\section*{Premises}

I derive the exponent of the rate at which a current-biased Josephson junction with a resistive shunt leaves its zero-voltage state, and the temperature at which thermal activation gives way to tunnelling. I work from five premises.

\begin{enumerate}
\item The junction has one degree of freedom, the phase $\varphi$, with voltage $(\hbar/2e)\dot\varphi$ and $e>0$. It has a capacitance $C$, carries a supercurrent $I_s(\varphi)$ and is fed by a constant current $I$.
\item I take as the current--phase relation the parabola that describes its maximum,
\begin{equation}
I_s(\varphi)=I_c\left[1-\tfrac12\kappa(\varphi-\varphi_c)^2\right],\qquad \kappa>0,
\end{equation}
and I bias below that maximum, $\epsilon=1-I/I_c>0$. Expanding $I_c\sin\varphi$ about $\pi/2$ gives $\kappa=1$.
\item The shunt is a frequency-independent resistance $R$. I represent it by harmonic oscillators in thermal equilibrium, coupled linearly to the phase.
\item The escape is semiclassical: its rate is $\Gamma=Ae^{-B}$ with $B=S/\hbar\gg1$. At zero temperature $S$ is the imaginary-time action of the bounce, the non-constant stationary path of least action that starts and ends at the bottom of the well. I compute $B$ and make no statement about $A$.
\item The minimum problems posed below attain their minima, and in each damping limit the bounce varies differentiably with the small parameter.
\end{enumerate}

\section*{The cubic well}

Current conservation, multiplied by $\hbar/2e$, reads
\begin{equation}
M\ddot\varphi+\eta\dot\varphi+\frac{dU}{d\varphi}=0,\qquad
M=\left(\frac{\hbar}{2e}\right)^2C,\qquad
\eta=\left(\frac{\hbar}{2e}\right)^2\frac1R,
\label{eq:classical}
\end{equation}
with $dU/d\varphi=(\hbar/2e)(I_s-I)$. The force vanishes at $\varphi_c\mp\delta$, where $\delta=\sqrt{2\epsilon/\kappa}$. I measure the phase from the minimum, $q=\varphi-\varphi_c+\delta$, and write $E_J=\hbar I_c/2e$. Then $dU/dq=E_J\kappa(\delta q-q^2/2)$, which integrates to
\begin{equation}
U(q)=\tfrac12M\omega^2q^2\left(1-\frac{q}{q_0}\right),\qquad
q_0=3\delta,\qquad
\omega^2=\frac{2eI_c}{\hbar C}\sqrt{2\kappa\epsilon}.
\label{eq:well}
\end{equation}
Thus $\omega$ is the undamped small-oscillation frequency at the working bias. The barrier top lies at $q=2q_0/3$ and has the height
\begin{equation}
\Delta U=\tfrac{2}{27}M\omega^2q_0^2=\tfrac23E_J\kappa\delta^3 .
\label{eq:barrier}
\end{equation}
I measure the damping by
\begin{equation}
\alpha=\frac{\eta}{2M\omega}=\frac{1}{2\omega RC}=\frac{1}{2Q}.
\label{eq:alpha}
\end{equation}

\section*{Eliminating the resistor}

In imaginary time $\tau$ the oscillators, with coordinates $y_j$, masses $m_j$, frequencies $\omega_j$ and couplings $c_j$, add to the Lagrangian
\begin{equation}
L_{\rm bath}=\sum_j\frac{m_j}{2}\left[\left(\frac{dy_j}{d\tau}\right)^2+\omega_j^2\left(y_j-\frac{c_jq}{m_j\omega_j^2}\right)^2\right].
\end{equation}
I write the coupling as a complete square so that a static $q$ costs no bath energy. The quantities $\omega$ and $\Delta U$ are then independent of the coupling.

The path integral over each $y_j$ is Gaussian. Apart from a factor independent of $q$, it amounts to inserting the stationary value, which for the Fourier component of frequency $\Omega$ is $\tilde y_j=c_j\tilde q/[m_j(\Omega^2+\omega_j^2)]$. What remains is a term $\frac12G(\Omega)|\tilde q|^2$ for each frequency, with
\begin{equation}
G(\Omega)=\sum_j\frac{c_j^2}{m_j\omega_j^2}\,\frac{\Omega^2}{\Omega^2+\omega_j^2}
=\frac2\pi\int_0^\infty\frac{J(\omega')}{\omega'}\,\frac{\Omega^2\,d\omega'}{\Omega^2+\omega'^2}.
\end{equation}
Here $J(\omega')\,d\omega'$ is the sum of $\pi c_j^2/(2m_j\omega_j)$ over the oscillators in the interval $d\omega'$. The choice $J=\eta\omega'$ gives $G=\eta|\Omega|$. Continued to a real frequency $\omega_r$ by $|\Omega|\to-i\omega_r$, the kernel $M\Omega^2+\eta|\Omega|$ becomes $-M\omega_r^2-i\eta\omega_r$. This reproduces the inertia and friction of Eq.~\eqref{eq:classical} for a time dependence with phase $-\omega_r$ times the real time, so this $J$ is the resistor of premise 3.

I now set $t=\omega\tau$ and $q=q_0x(t)$, and use the transform $\tilde x(\nu)=\int x(t)e^{i\nu t}dt$. Integrals without limits run over the whole real line. I define
\begin{equation}
K_p=\int\frac{d\nu}{2\pi}\,|\nu|^p\,|\tilde x(\nu)|^2,\qquad W=\int x^3\,dt .
\end{equation}
By Parseval's theorem $K_0=\int x^2dt$ and $K_2=\int x'^2dt$, where the prime on $x$ denotes $d/dt$. The action is $S=\frac12M\omega q_0^2\,(K_2+2\alpha K_1+K_0-W)$. Equation~\eqref{eq:barrier} turns the factor in front into $27\Delta U/4\omega$, so that
\begin{equation}
B=\frac{\Delta U}{\hbar\omega}\,b,\qquad
b=\frac{27}{4}(K-W),\qquad
K=K_2+2\alpha K_1+K_0 .
\label{eq:action}
\end{equation}
At zero temperature the problem has been reduced to finding one function $b(\alpha)$.

\section*{The bounce as a minimum}

Varying Eq.~\eqref{eq:action} gives
\begin{equation}
-x''+2\alpha Dx+x=\tfrac32x^2,\qquad x(\pm\infty)=0,
\label{eq:bounce}
\end{equation}
where the operator $D$ multiplies $\tilde x$ by $|\nu|$. I multiply by $x$ and integrate, and find $K=\frac32W$. Every non-zero solution therefore has $W>0$ and
\begin{equation}
b=\frac94K=\frac{27}{8}W=\frac{K^3}{W^2}.
\label{eq:virial}
\end{equation}
The last form is unchanged when $x$ is multiplied by a positive constant. Suppose a path minimises it among paths with $W>0$. Its first variations then obey $3\,dK/K=2\,dW/W$. I choose its amplitude so that $K=\frac32W$, and the condition becomes $dK=dW$, which is Eq.~\eqref{eq:bounce}. The minimiser is thus a solution, and by Eq.~\eqref{eq:virial} no other non-zero solution has a smaller action:
\begin{equation}
b(\alpha)=\min_{W>0}\frac{(K_2+2\alpha K_1+K_0)^3}{W^2}.
\label{eq:min}
\end{equation}
Since $K_1>0$ for every admissible path, $b$ increases with $\alpha$. At fixed $\omega$ and $\Delta U$, Ohmic damping lowers the tunnelling factor $e^{-B}$.

\section*{Weak damping}

At $\alpha=0$, Eq.~\eqref{eq:bounce} has the first integral $x'^2=x^2(1-x)$, the constant being fixed by the decay at infinity. Up to a shift of $t$, its bounded non-zero solution is
\begin{equation}
x_0(t)=\frac{1}{\cosh^2(t/2)} .
\end{equation}
The substitution $z=\tanh(t/2)$ makes the integrands polynomials:
\begin{equation}
K_0=2\int_{-1}^{1}(1-z^2)\,dz=\frac83,\qquad
W=2\int_{-1}^{1}(1-z^2)^2\,dz=\frac{32}{15}.
\end{equation}
The first integral gives $K_2=K_0-W=8/15$, and Eq.~\eqref{eq:virial} gives $b(0)=36/5$.

Because the action is stationary at $x_0$, the change of the path does not contribute at first order in $\alpha$. The first-order change of $b$ is $\frac{27}{2}\alpha K_1$, evaluated on $x_0$. With $v=e^t$ the transform becomes Euler's beta integral, and the reflection formula of the gamma function gives
\begin{equation}
\tilde x_0(\nu)=4\int_0^\infty\frac{v^{i\nu}\,dv}{(1+v)^2}=\frac{4\pi\nu}{\sinh\pi\nu}.
\end{equation}
I expand $1/\sinh^2\pi\nu=4\sum_{n\ge1}ne^{-2\pi n\nu}$ and integrate the positive terms one by one:
\begin{equation}
K_1=16\pi\int_0^\infty\frac{\nu^3\,d\nu}{\sinh^2\pi\nu}
=64\pi\sum_{n\ge1}\frac{6n}{(2\pi n)^4}=\frac{24\,\zeta(3)}{\pi^3}.
\end{equation}
The change of $b$ is $324\,\zeta(3)\alpha/\pi^3$. To first order in $\alpha$, therefore,
\begin{equation}
B=\frac{36}{5}\frac{\Delta U}{\hbar\omega}\left[1+\frac{45\,\zeta(3)}{\pi^3}\,\alpha\right]
\simeq\frac{36}{5}\frac{\Delta U}{\hbar\omega}\left[1+\frac{0.87}{Q}\right].
\label{eq:weak}
\end{equation}

\section*{Strong damping}

For large $\alpha$ I stretch the time, $x(t)=y(s)$ with $t=2\alpha s$. This multiplies $K_0$ and $W$ by $2\alpha$, leaves $K_1$ unchanged and divides $K_2$ by $2\alpha$. With all functionals now evaluated on $y$,
\begin{equation}
b=\frac{27}{4}\,2\alpha\left[K_0+K_1-W+\frac{K_2}{4\alpha^2}\right].
\label{eq:stretched}
\end{equation}
The inertia enters with the small parameter $1/4\alpha^2$. Without it the bounce obeys $Dy+y=\frac32y^2$. I try $y=a/(1+s^2)$. The residue theorem gives the transforms
\begin{equation}
\int\frac{e^{i\nu s}\,ds}{1+s^2}=\pi e^{-|\nu|},\qquad
\int\frac{e^{i\nu s}\,ds}{(1+s^2)^2}=\frac\pi2(1+|\nu|)\,e^{-|\nu|}.
\end{equation}
Both sides of the equation are then proportional to $(1+|\nu|)e^{-|\nu|}$, and they agree if $a=\frac34a^2$, that is $a=4/3$. The equation is that of the Benjamin--Ono solitary wave. By the uniqueness theorem of Amick and Toland, its non-zero real solution that vanishes at infinity is unique up to translation, so this Lorentzian is the bounce.

From $\int(1+s^2)^{-3}ds=3\pi/8$ I get $W=8\pi/9$ for $y$, and Eq.~\eqref{eq:virial} gives $b=\frac{27}{8}\cdot2\alpha\cdot\frac{8\pi}{9}=6\pi\alpha$. Stationarity again lets me evaluate the first correction on the unperturbed path. With $K_2=\int(dy/ds)^2ds=4\pi/9$, the last term of Eq.~\eqref{eq:stretched} contributes $3\pi/2\alpha$. To first order in $1/\alpha^2$,
\begin{equation}
B=6\pi\alpha\,\frac{\Delta U}{\hbar\omega}\left[1+\frac{1}{4\alpha^2}\right].
\label{eq:strong}
\end{equation}
By Eqs.~\eqref{eq:barrier} and \eqref{eq:alpha} the leading term is
\begin{equation}
6\pi\alpha\,\frac{\Delta U}{\hbar\omega}=\frac{2\pi}{9}\frac{\eta q_0^2}{\hbar}=\frac{2\epsilon}{\kappa}\frac{R_Q}{R},\qquad R_Q=\frac{h}{4e^2},
\end{equation}
from which the capacitance has dropped out.

\section*{Bounds at any damping}

At moderate damping neither expansion parameter is small, so I enclose $b$ by means of Eq.~\eqref{eq:min}. Any trial path gives an upper bound. I take $x_0(t/w)$ with a free width $w$, and the scaling rules used above give
\begin{equation}
b\le b_+=\left(\frac{15}{32w}\right)^2\left[\frac{8}{15w}+\frac{48\,\zeta(3)}{\pi^3}\,\alpha+\frac{8w}{3}\right]^3 .
\label{eq:upper}
\end{equation}
The derivative with respect to $w$ vanishes when $w-1/w=2\gamma$, with $\gamma=18\,\zeta(3)\alpha/\pi^3$. The best width is $w=\gamma+\sqrt{1+\gamma^2}$.

For a lower bound I choose $0<\sigma<1$ and split the cube root of the quotient:
\begin{equation}
\frac{K}{W^{2/3}}=\frac{K_2+\sigma K_0}{W^{2/3}}+\frac{2\alpha K_1+(1-\sigma)K_0}{W^{2/3}}.
\end{equation}
In the first term, the substitution $x(t)=y(\sqrt\sigma\,t)$ turns the numerator into $\sqrt\sigma\,(K_2+K_0)$ and $W$ into $W/\sqrt\sigma$. This is the undamped problem, so the cube of the first term has the minimum $\frac{36}{5}\sigma^{5/2}$. In the second term I take out the factor $1-\sigma$, which leaves the problem without inertia at damping $\alpha/(1-\sigma)$. The cube of the second term thus has the minimum $6\pi\alpha(1-\sigma)^2$. The minimum of a sum is at least the sum of the minima, and so
\begin{equation}
b\ge b_-=\left[\left(\tfrac{36}{5}\right)^{1/3}\sigma^{5/6}+(6\pi\alpha)^{1/3}(1-\sigma)^{2/3}\right]^3 .
\label{eq:lower}
\end{equation}
The bracket is concave in $\sigma$, and I use the value of $\sigma$ at which its derivative vanishes.

The two bounds nearly coincide from weak to strong damping, as the plot of the zero-temperature $b$ against $\alpha$ shows, with the best $w$ and $\sigma$ taken at each point. The weak-damping line, Eq.~\eqref{eq:weak}, falls below them as $\alpha$ grows, while towards small $\alpha$ the strong-damping result, Eq.~\eqref{eq:strong}, rises above them and its leading term alone drops below. At $\alpha=0.403$, marked for the model junction treated below, none of these approximations lies between the bounds.

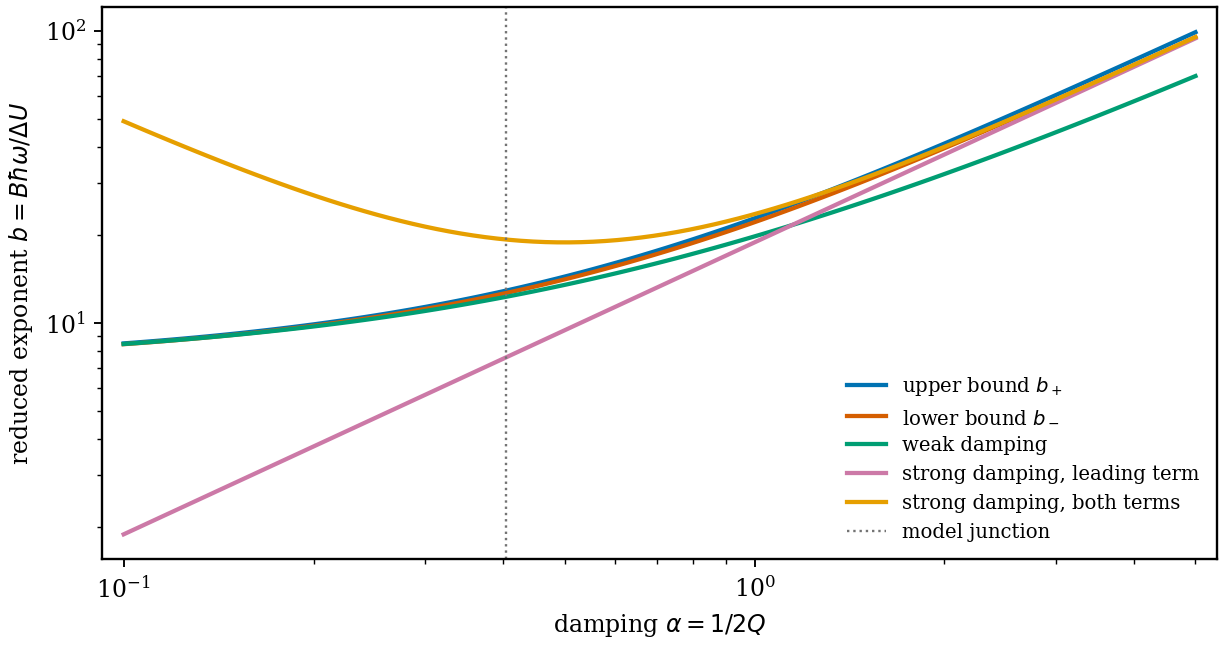

\section*{Crossover temperature}

At temperature $T$ the paths are periodic in $t$ with period $\theta=\hbar\omega/k_BT$. Time integrals run over one period, and the frequencies become $\nu_n=2\pi n/\theta$. The elimination of the bath holds frequency by frequency and is unchanged. The constant path $x=2/3$, at the barrier top, is stationary and has $b=\frac{27}{4}\theta\left(\frac49-\frac{8}{27}\right)=\theta$. Its exponent is that of thermal activation, $B=\Delta U/k_BT$, for any $\alpha$.

I define the crossover temperature $T_0$ as the highest temperature at which time-dependent solutions branch off this path. With $x=\frac23+u$,
\begin{equation}
b-\theta=\frac{27}{4}\int_0^\theta\left[u\left(-u''+2\alpha Du-u\right)-u^3\right]dt .
\end{equation}
The quadratic part has the eigenvalues $\lambda_n=\nu_n^2+2\alpha|\nu_n|-1$. One of them, $\lambda_0=-1$, is negative at every temperature. On cooling, the first to change sign is the pair $n=\pm1$, at the positive root $\nu_1=\sqrt{1+\alpha^2}-\alpha$. Since $\nu_1=2\pi k_BT/\hbar\omega$,
\begin{equation}
T_0=\frac{\hbar\omega}{2\pi k_B}\left[\sqrt{1+\alpha^2}-\alpha\right].
\label{eq:T0}
\end{equation}
It falls monotonically from $\hbar\omega/2\pi k_B$ at $\alpha=0$ and tends to $\hbar\omega/4\pi\alpha k_B$ at large $\alpha$.

To see on which side of $T_0$ the new branch lies, I insert $u=u_0+u_1\cos\nu_1t+u_2\cos2\nu_1t$, with $u_0$ and $u_2$ of order $u_1^2$. Through fourth order in $u_1$, the mean of the integrand is
\begin{equation}
-u_0^2+\tfrac12\lambda_1u_1^2+\tfrac12\lambda_2u_2^2-\tfrac32u_0u_1^2-\tfrac34u_2u_1^2 .
\end{equation}
It is stationary at $u_0=-\frac34u_1^2$ and $u_2=3u_1^2/4\lambda_2$, where it equals
\begin{equation}
\tfrac12\lambda_1u_1^2+gu_1^4,\qquad g=\frac{9}{16}\left(1-\frac{1}{2\lambda_2}\right).
\end{equation}
At $T_0$ I have $\lambda_2=1+2\nu_1^2>1$, hence $g>0$. The branch $u_1^2=-\lambda_1/4g$ therefore exists for $\lambda_1<0$, that is below $T_0$. On it the mean is $-\lambda_1^2/16g<0$. The tunnelling path grows continuously out of the thermal one as $T$ falls through $T_0$, and it has the smaller action.

\section*{A model graphene junction with Nb contacts}

I model a graphene junction with Nb contacts by premises 1 to 5, with the assumed parameters $I_c=5\,\mu$A, $C=200$~fF, $R=40\,\Omega$ and $\kappa=1$. The results belong to this model. I bias it at $I/I_c=0.95$. Equations~\eqref{eq:well} to \eqref{eq:alpha} give $\omega/2\pi=24.7$~GHz, $\Delta U=0.217$~meV and $\Delta U/\hbar\omega=2.12$, with $Q=1.24$ and $\alpha=0.403$. The best parameters for the bounds are $w=1.32$ and $\sigma=0.586$. At zero temperature I obtain:

\begin{center}
\begin{tabular}{lcc}
\hline
Formula & $b$ & $B$ \\
\hline
No damping & 7.20 & 15.3 \\
Weak damping, Eq.~\eqref{eq:weak} & 12.27 & 26.0 \\
Strong damping, leading term & 7.60 & 16.1 \\
Strong damping, both terms of Eq.~\eqref{eq:strong} & 19.29 & 40.9 \\
Lower bound, Eq.~\eqref{eq:lower} & 12.64 & 26.8 \\
Upper bound, Eq.~\eqref{eq:upper} & 12.88 & 27.3 \\
\hline
\end{tabular}
\end{center}

The bounds differ by 1.9 per cent, and both make $B$ large compared with one, as premise 4 requires. The weak-damping formula lies below the lower bound and underestimates $B$ by between 2.9 and 4.8 per cent. The leading strong-damping term lies further below, and adding its correction overshoots the upper bound. Relative to the undamped junction, the shunt lowers $e^{-B}$ by between 5.0 and 5.2 decades. By Eq.~\eqref{eq:T0} it also lowers the crossover temperature, from 188~mK to $T_0=127$~mK.